## Layer-resolved linearised DMFT of a correlated film

### Model, conventions and premises

A film of $d$ atomic layers is cut from a simple cubic lattice parallel to (100). Layers are numbered $a=1,\dots,d$ and are infinite in the plane. The Hamiltonian is

$$
H=-t\sum_{\langle ij\rangle\sigma}\left(c^\dagger_{i\sigma}c_{j\sigma}+\text{h.c.}\right)+U\sum_i\left(n_{i\uparrow}-\tfrac12\right)\left(n_{i\downarrow}-\tfrac12\right),
$$

with $t,U>0$ and each nearest-neighbour pair counted once. Energies are measured from the Fermi level. The lattice is bipartite, so $H$ is particle-hole symmetric and the band is half filled in every layer. The derivation uses three premises.

1. The temperature is zero and the state is paramagnetic.
2. The self-energy is site-diagonal and depends on the layer, $\Sigma_a(\omega)$. It equals that of an Anderson impurity with interaction $U$ and hybridisation function $\Delta_a(\omega)$, where the local Green function obeys $G_{aa}=[\omega-\Sigma_a-\Delta_a]^{-1}$.
3. The bath of each impurity is one level at zero energy with hybridisation $\gamma_a$, so that $\Delta_a=\gamma_a^2/\omega$. The weight $\gamma_a^2$ is the total weight of the hybridisation function that follows when each self-energy is replaced by its low-frequency form $\Sigma_a=(1-1/Z_a)\,\omega$.

Here $Z_a=[1-\Sigma_a'(0)]^{-1}$ is the quasiparticle weight. A film is called metallic when the resulting equations have a solution with $Z_a>0$, and Mott insulating when $Z_a=0$ is the sole solution. Linearised DMFT is the leading order of these equations in small $Z_a$.

### Step 1: the impurity with one bath level

The layer index is dropped in this step. The impurity Hamiltonian is

$$
H_{\rm imp}=U\left(n_{d\uparrow}-\tfrac12\right)\left(n_{d\downarrow}-\tfrac12\right)+\gamma\sum_\sigma\left(d^\dagger_\sigma b_\sigma+\text{h.c.}\right).
$$

A singly occupied impurity has energy $-U/4$; an empty or doubly occupied one has $+U/4$. With two electrons, the singlet that has one electron on each site couples with matrix element $2\gamma$ to the even combination of the two states with both electrons on one site. The lowest energy is therefore

$$
E_0=-\sqrt{\tfrac{U^2}{16}+4\gamma^2}.
$$

With one or three electrons the matrix has diagonal elements $\mp U/4$ and off-diagonal element of magnitude $\gamma$, with energies $\pm\sqrt{U^2/16+\gamma^2}$. The remaining states have energies $\pm U/4$. Hence for $\gamma>0$ the singlet is the unique ground state. Adding or removing an electron gives poles of $G$ at $\pm\omega_+$ and $\pm\omega_-$, with

$$
\omega_\pm=\sqrt{\tfrac{U^2}{16}+4\gamma^2}\pm\sqrt{\tfrac{U^2}{16}+\gamma^2}.
$$

These satisfy

$$
\omega_+\omega_-=3\gamma^2,\qquad \omega_+^2+\omega_-^2=\tfrac{U^2}{4}+10\gamma^2 .
$$

Particle-hole symmetry makes $G$ odd, and its total weight is one. A function with these four poles then has the form

$$
G(\omega)=\frac{\omega(\omega^2-C)}{(\omega^2-\omega_+^2)(\omega^2-\omega_-^2)}
=\frac1\omega+\frac{\omega_+^2+\omega_-^2-C}{\omega^3}+\dots
$$

The coefficient of $\omega^{-3}$ is the second spectral moment. From $[d_\uparrow,H_{\rm imp}]=U(n_{d\downarrow}-\frac12)d_\uparrow+\gamma b_\uparrow$ and $(n_{d\downarrow}-\frac12)^2=\frac14$, this moment is $U^2/4+\gamma^2$. Comparison gives $C=9\gamma^2$. Inserting $G$ into $\Sigma=\omega-\gamma^2/\omega-1/G$ yields

$$
\Sigma(\omega)=\frac{U^2}{4}\,\frac{\omega}{\omega^2-9\gamma^2},\qquad \Sigma'(0)=-\frac{U^2}{36\gamma^2}.
$$

Therefore

$$
Z=\frac{36\gamma^2}{U^2+36\gamma^2}\qquad\Longleftrightarrow\qquad \frac{Z}{1-Z}=\frac{36\gamma^2}{U^2}. \tag{1}
$$

### Step 2: the hybridisation weight

Let $T$ be the hopping matrix, with $T_{ij}=-t$ for nearest neighbours and zero otherwise, and let $\hat Z$ be the diagonal matrix of the weights $Z_i$. With the low-frequency self-energies,

$$
G=\left[\omega\hat Z^{-1}-T\right]^{-1}=\hat Z^{1/2}\,[\omega-h]^{-1}\hat Z^{1/2},\qquad h=\hat Z^{1/2}T\hat Z^{1/2}.
$$

The definition of the hybridisation function gives $G_{ii}=[\omega/Z_i-\Delta_i]^{-1}$, and so

$$
\left([\omega-h]^{-1}\right)_{ii}=\frac{1}{\omega-Z_i\Delta_i(\omega)} .
$$

Within this quasiparticle problem, expand both sides at frequencies above the spectrum of $h$. The left side is $1/\omega+(h^2)_{ii}/\omega^3+\dots$, because $h_{ii}=0$. The right side is $1/\omega+Z_i\Delta_i/\omega^2+\dots$. The total weight of $\Delta_i$, which is its coefficient of $1/\omega$, is thus

$$
\gamma_i^2=\frac{(h^2)_{ii}}{Z_i}=\sum_j T_{ij}^2Z_j .
$$

A site has $q=4$ neighbours in its own layer and $p=1$ in each adjacent layer. Hence

$$
\gamma_a^2=t^2\left(4Z_a+Z_{a+1}+Z_{a-1}\right),\qquad Z_0=Z_{d+1}=0, \tag{2}
$$

where the zeros express the missing layers outside a free film.

### Step 3: the layer equation and the critical interaction

Define $u=U^2/(36t^2)$. Equations (1) and (2) combine to

$$
u\,\frac{Z_a}{1-Z_a}=4Z_a+Z_{a+1}+Z_{a-1}. \tag{3}
$$

To first order in $Z$ this is the linearised equation

$$
Z_a=\frac{36t^2}{U^2}\left[4Z_a+Z_{a+1}+Z_{a-1}\right].
$$

The vector $\varphi_a=\sin[\pi a/(d+1)]$ is positive inside the film and vanishes at $a=0$ and $a=d+1$. Since $\varphi_{a+1}+\varphi_{a-1}=2\cos[\pi/(d+1)]\,\varphi_a$, it is an eigenvector of the bracket with eigenvalue

$$
\lambda_d=4+2\cos\frac{\pi}{d+1}.
$$

**No metal for $u\ge\lambda_d$.** Multiply (3) by $\varphi_a$ and sum over $a$. The matrix on the right is symmetric, so

$$
u\sum_a\varphi_a\frac{Z_a}{1-Z_a}=\lambda_d\sum_a\varphi_aZ_a .
$$

For $0<Z_a<1$ one has $Z_a/(1-Z_a)>Z_a$. A nonzero solution therefore requires $u<\lambda_d$.

**A metal for $u<\lambda_d$.** Write (3) as the fixed-point equation

$$
Z_a=F_a(Z)=\frac{A_a}{1+A_a},\qquad A_a=\frac{4Z_a+Z_{a+1}+Z_{a-1}}{u}.
$$

Each $F_a$ increases with every $Z_b$ on which it depends. Iteration from $Z_a=1$ gives a decreasing sequence, because $F_a<1$. For $0<\epsilon\le(\lambda_d-u)/\lambda_d$,

$$
F_a(\epsilon\varphi)=\frac{\epsilon\lambda_d\varphi_a}{u+\epsilon\lambda_d\varphi_a}\ge\epsilon\varphi_a ,
$$

so the sequence stays above $\epsilon\varphi_a$ and converges to a positive solution.

The critical interaction follows from $u=\lambda_d$:

$$
\boxed{U_c(d)=6t\sqrt{4+2\cos\frac{\pi}{d+1}}}\qquad U_c(\infty)=6\sqrt6\,t. \tag{4}
$$

For thick films, $\cos[\pi/(d+1)]\simeq1-\pi^2/[2(d+1)^2]$ gives

$$
U_c(\infty)-U_c(d)\simeq\frac{\sqrt6\,\pi^2}{2}\,\frac{t}{(d+1)^2}.
$$

The missing neighbours at the two faces lower the critical interaction. For $U_c(d)\le U<U_c(\infty)$ the whole film is a dead layer, although a bulk crystal with the same $t$ and $U$ is metallic.

Step 3 is illustrated by the plot of $U_c(d)/t$ against the number of layers, with the thick-film form and the bulk value for comparison. The critical interaction rises towards the bulk value as layers are added, steeply at first and then slowly. The thick-film form lies visibly too low for a single layer and soon merges with the full result.

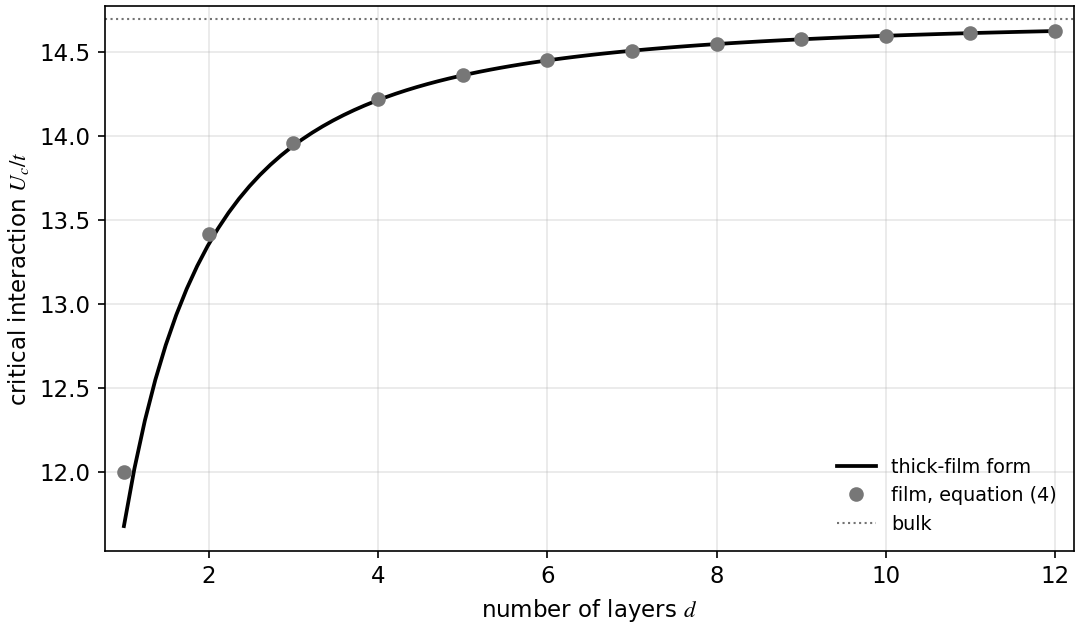

### Step 4: the healing length

Let $U_c=U_c(\infty)$ and

$$
r=u-6=\frac{U^2-U_c^2}{36t^2}.
$$

In the bulk metal, $r<0$, equation (3) with equal $Z_a$ gives $Z_b=1-u/6=|r|/6$. In the bulk insulator, $r>0$, the weight is zero. Small deviations from either value vary as $e^{-\kappa a}$ away from a perturbed plane.

- For $r>0$, linearising (3) about zero gives $u=4+2\cosh\kappa$, or $4\sinh^2(\kappa/2)=r$.
- For $r<0$, linearising about $Z_b$ gives $u/(1-Z_b)^2=4+2\cosh\kappa$. With $1-Z_b=u/6$ this becomes $4\sinh^2(\kappa/2)=6|r|/u$.

As $r\to0$, both give $\kappa\to\sqrt{|r|}$. The healing length in units of the layer spacing is therefore, to leading order,

$$
\xi=\frac1{\sqrt{|r|}}=\frac{6t}{\sqrt{|U^2-U_c^2|}}\simeq\left(\sqrt{\tfrac32}\;\frac{t}{|U-U_c|}\right)^{1/2}. \tag{5}
$$

The last form uses $U+U_c\simeq2U_c$.

### Step 5: the continuum equation

Subtract $6Z_a$ from both sides of (3):

$$
Z_{a+1}+Z_{a-1}-2Z_a=rZ_a+u\frac{Z_a^2}{1-Z_a}.
$$

Let $x$ be the position in layer spacings, and consider profiles $Z=|r|f(\sqrt{|r|}\,x)$ with smooth $f$. The second difference is $Z''$ plus terms of order $|r|^3$. The nonlinear term is $6Z^2$ plus terms of order $|r|^3$. The terms of order $r^2$ give

$$
Z''=rZ+6Z^2. \tag{6}
$$

**Kondo proximity, $r\ge0$.** An insulator fills the half-space $x>0$ and touches a metal at its boundary. Multiplying (6) by $2Z'$ and integrating, with $Z,Z'\to0$ at infinity, gives $Z'^2=rZ^2+4Z^3$. The substitution $Z=g^{-2}$ turns this into $g'^2=1+rg^2/4$. The solution with $g$ increasing is

$$
Z(x)=\frac{r}{4\sinh^2\left[\sqrt r\,(x+x_0)/2\right]}\quad(r>0),\qquad
Z(x)=\frac{1}{(x+x_0)^2}\quad(r=0). \tag{7}
$$

The constant $x_0$ is set by the contact. For $r>0$ the tail is $r\,e^{-(x+x_0)/\xi}$. At $U=U_c$ the healing length diverges and the decay is algebraic with amplitude one. At $r=0$ the omitted terms are of order $x^{-6}$, against $x^{-4}$ for those kept, so this form is the large-distance solution.

**Dead layer at a free surface, $r<0$.** The missing layer lies at $x=0$, where $Z=0$, and $Z\to Z_b$ for $x\to\infty$. The first integral is

$$
Z'^2=4(Z-Z_b)^2\left(Z+\tfrac12Z_b\right).
$$

Set $Z=Z_b(3\tau^2-1)/2$. This gives $\tau'=(1-\tau^2)/(2\xi)$ with $\tau(0)=1/\sqrt3$, and hence

$$
Z(x)=\frac{Z_b}{2}\left[3\tanh^2\left(\frac{x}{2\xi}+\operatorname{artanh}\frac1{\sqrt3}\right)-1\right].
$$

Define the dead-layer thickness $\ell$ as the integrated relative deficit, measured from the missing layer:

$$
\ell=\int_0^\infty\left(1-\frac{Z}{Z_b}\right)dx=3\xi\int_{1/\sqrt3}^{1}d\tau=(3-\sqrt3)\,\xi. \tag{8}
$$

### Step 6: a film with a metal contact

Now let layer $0$ belong to a half-filled electrode with the same lattice and hopping but with $U=0$. Its self-energy vanishes, so $Z_0=1$. The far face stays free, $Z_{d+1}=0$. Equation (3) holds in the film with these boundary values.

Iteration of $F$ from $Z_a=0$ now gives an increasing sequence bounded by one. The first step makes $Z_1=1/(u+1)$, and each further step carries a positive value one layer deeper. The limit has $Z_a>0$ in every layer, for every finite $U$. The hybridisation supplied by the electrode gives each impurity the singlet ground state of Step 1. This is the Kondo proximity effect in the present equations.

The positive solution is unique. Suppose $Z$ and $Y$ are two such solutions and $m=\min_a Z_a/Y_a<1$. Let $A_a$ be evaluated with $Y$. Then

$$
Z_a=F_a(Z)\ge F_a(mY)\ge\frac{mA_a}{1+mA_a}>\frac{mA_a}{1+A_a}=mY_a
$$

in every layer, which contradicts the definition of $m$. Thus $Z_a\ge Y_a$, and exchanging the two solutions gives equality.

### Numerical illustration: a model memory-oxide film

Consider a model memory oxide with one half-filled band, grown as a (100) film of 5 layers. The assumed parameters are $t=$ 0.2 eV, $U=$ 2.9 eV and a layer spacing of 0.4 nm. The results belong to this model at zero temperature.

**Free film.** The parameters give $u=$ 5.840. Equation (4) gives $U_c(d)=$ 2.873 eV for the film and $U_c(\infty)=$ 2.939 eV for the bulk. The assumed $U$ lies between them, so the free film is Mott insulating while the bulk is metallic with $Z_b=$ 0.0266. A free film is metallic when

$$
d+1>\frac{\pi}{\arccos[(u-4)/2]} ,
$$

which requires at least 7 layers.

**Surface of a thick crystal.** The leading-order formulas (5) and (8) give a healing length of 2.50 layer spacings, or 1.00 nm, and a dead-layer thickness of 1.27 nm.

**Contacted film.** One face now touches the uncorrelated electrode of Step 6. Rearranging (3) gives

$$
Z_{a-1}=u\frac{Z_a}{1-Z_a}-4Z_a-Z_{a+1}.
$$

Starting from $Z_6=0$ and a trial value of $Z_5$, this recursion yields $Z_0$. The trial value is adjusted until $Z_0=1$.

| Layer $a$ | $Z_a$, free film | $Z_a$, contacted film |
|---|---|---|
| 1 | 0 | 0.277 |
| 2 | 0 | 0.130 |
| 3 | 0 | 0.0763 |
| 4 | 0 | 0.0470 |
| 5 | 0 | 0.0237 |

The contact turns the insulating film into a metal through its full thickness, and the quasiparticle weight falls from layer to layer, reaching 0.0237 at the free face.